# Higher Brillouin zones: equal volumes and limiting shells

Reciprocal-lattice nodes $\mathbf G$ satisfy $e^{i\mathbf G\cdot\mathbf R}=1$ for every lattice vector $\mathbf R$. Zone $n$ consists of the points $\mathbf k$ reached in a straight line from the origin across $n-1$ Bragg planes $2\mathbf k\cdot\mathbf G=G^2$, $\mathbf G\neq0$. Lying beyond a plane means $|\mathbf k-\mathbf G|<|\mathbf k|$, so in zone $n$ the origin is the $n$th nearest node. Points equidistant from two nodes occupy zero volume and are omitted.

## Smallest model: a chain

A chain of period $a$ has nodes at multiples of $b=2\pi/a$ and Bragg points at nonzero multiples of $b/2$. Zone $n$ is therefore

$$(n-1)\frac b2<|k|<n\frac b2 .$$

For $0<q<b/2$ the nodes, ordered by distance from $q$, are $0,b,-b,2b,\dots$, so

$$G_n(q)=(-1)^n\lfloor n/2\rfloor\,b,$$

with the opposite sign for negative $q$. The map $q\mapsto q-G_n(q)$ shifts the two halves of the first zone onto the two intervals of zone $n$. Every zone thus has length $b$, and each interval's width divided by its outer radius is $1/n$.

For an assumed $a$ = 0.4 nm, zone 4 spans 23.6 to 31.4 nm⁻¹ on each side, a total of 15.7 nm⁻¹.

## General statement

**Equal volumes.** For $\mathbf q$ in the first zone, let $\mathbf G_n(\mathbf q)$ be its $n$th nearest node. Then $\mathbf k=\mathbf q-\mathbf G_n(\mathbf q)$ lies in zone $n$. Subtracting from $\mathbf k$ its nearest node recovers $\mathbf q$, and does so uniquely for any point of zone $n$. The map is a bijection made of piecewise translations, so every zone has volume

$$\Omega=(2\pi)^3/V_p,$$

where $V_p$ is the primitive-cell volume.

**Shell shape.** Let $\rho$ be the largest $|\mathbf q|$ in the first zone. For $\mathbf k$ in zone $n$, the closed ball of radius $|\mathbf k|$ centred on $\mathbf k$ contains $n$ nodes. Their Wigner–Seitz cells, of total volume $n\Omega$, cover the concentric ball of radius $|\mathbf k|-\rho$ and fit inside that of radius $|\mathbf k|+\rho$. Defining $k_n$ by $4\pi k_n^3/3=n\Omega$ gives

$$\bigl||\mathbf k|-k_n\bigr|\le\rho,\qquad k_n=(6\pi^2n/V_p)^{1/3}.$$

The shell's relative thickness is at most $2\rho/k_n\propto n^{-1/3}$. In the chain the same argument gives $k_n=nb/2$ and $\rho=b/2$; the inner edge attains the bound.

## Free-electron model of fcc Al

Take the same assumed $a$ as cube edge and an assumed $Z$ = 3 free electrons per primitive cell, with $V_p=a^3/4$. In units of $2\pi/a$, nodes are all-even or all-odd integer triples, $\Omega=4$ and $k_n=(3n/\pi)^{1/3}$.

By cubic symmetry, take $\mathbf k=(x,y,z)$ with $x\ge y\ge z\ge0$. For $|\mathbf k|<\sqrt2$ three planes can be crossed, those of $(2,0,0)$, $(1,1,1)$ and $(1,1,-1)$:

$$x>1,\qquad x+y+z>\tfrac32,\qquad x+y-z>\tfrac32 .$$

They meet at $\mathbf W=(1,\tfrac12,0)$, the first zone's farthest vertex, so $\rho=\sqrt5/2$ = 1.118. Crossing all three requires $\mathbf k\cdot\mathbf W=x+y/2>5/4$, hence $|\mathbf k|>\rho$. Points just beyond $\mathbf W$ satisfy all three inequalities, so zone 4 begins there.

With two spin states per wavevector, the Fermi sphere has volume $Z\Omega/2$ and radius $k_F=(3Z/2\pi)^{1/3}$ = 1.127, or 17.7 nm⁻¹. Since $\rho<k_F<\sqrt2$, the model's sphere reaches zone 4 and no higher zone.

Farther out, counting planes places $\mathbf k$ = (2.03, 0.71, 0.29) in zone $n$ = 12. Its radius 2.17 differs from $k_n$ = 2.25 by less than $\rho$, as the shell bound requires.

The plot below follows $k_n$ along the line through this point on which $x$ varies while $y$ = 0.71 and $z$ = 0.29 stay fixed. Each Bragg plane crossed raises $n$ by one, so $k_n$ climbs in steps. The staircase follows $|\mathbf k|$ and stays well inside the bounds $|\mathbf k|\pm\rho$, with $\rho$ = 1.118.

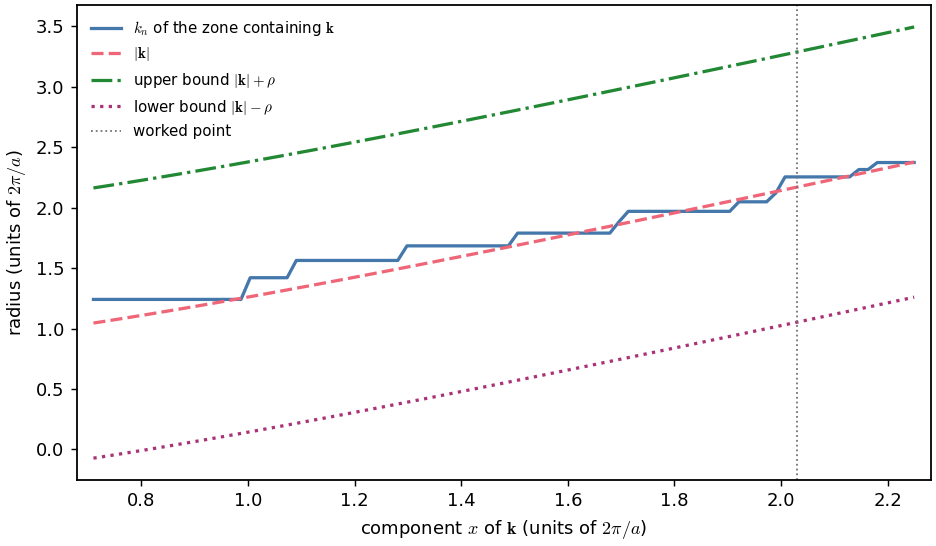

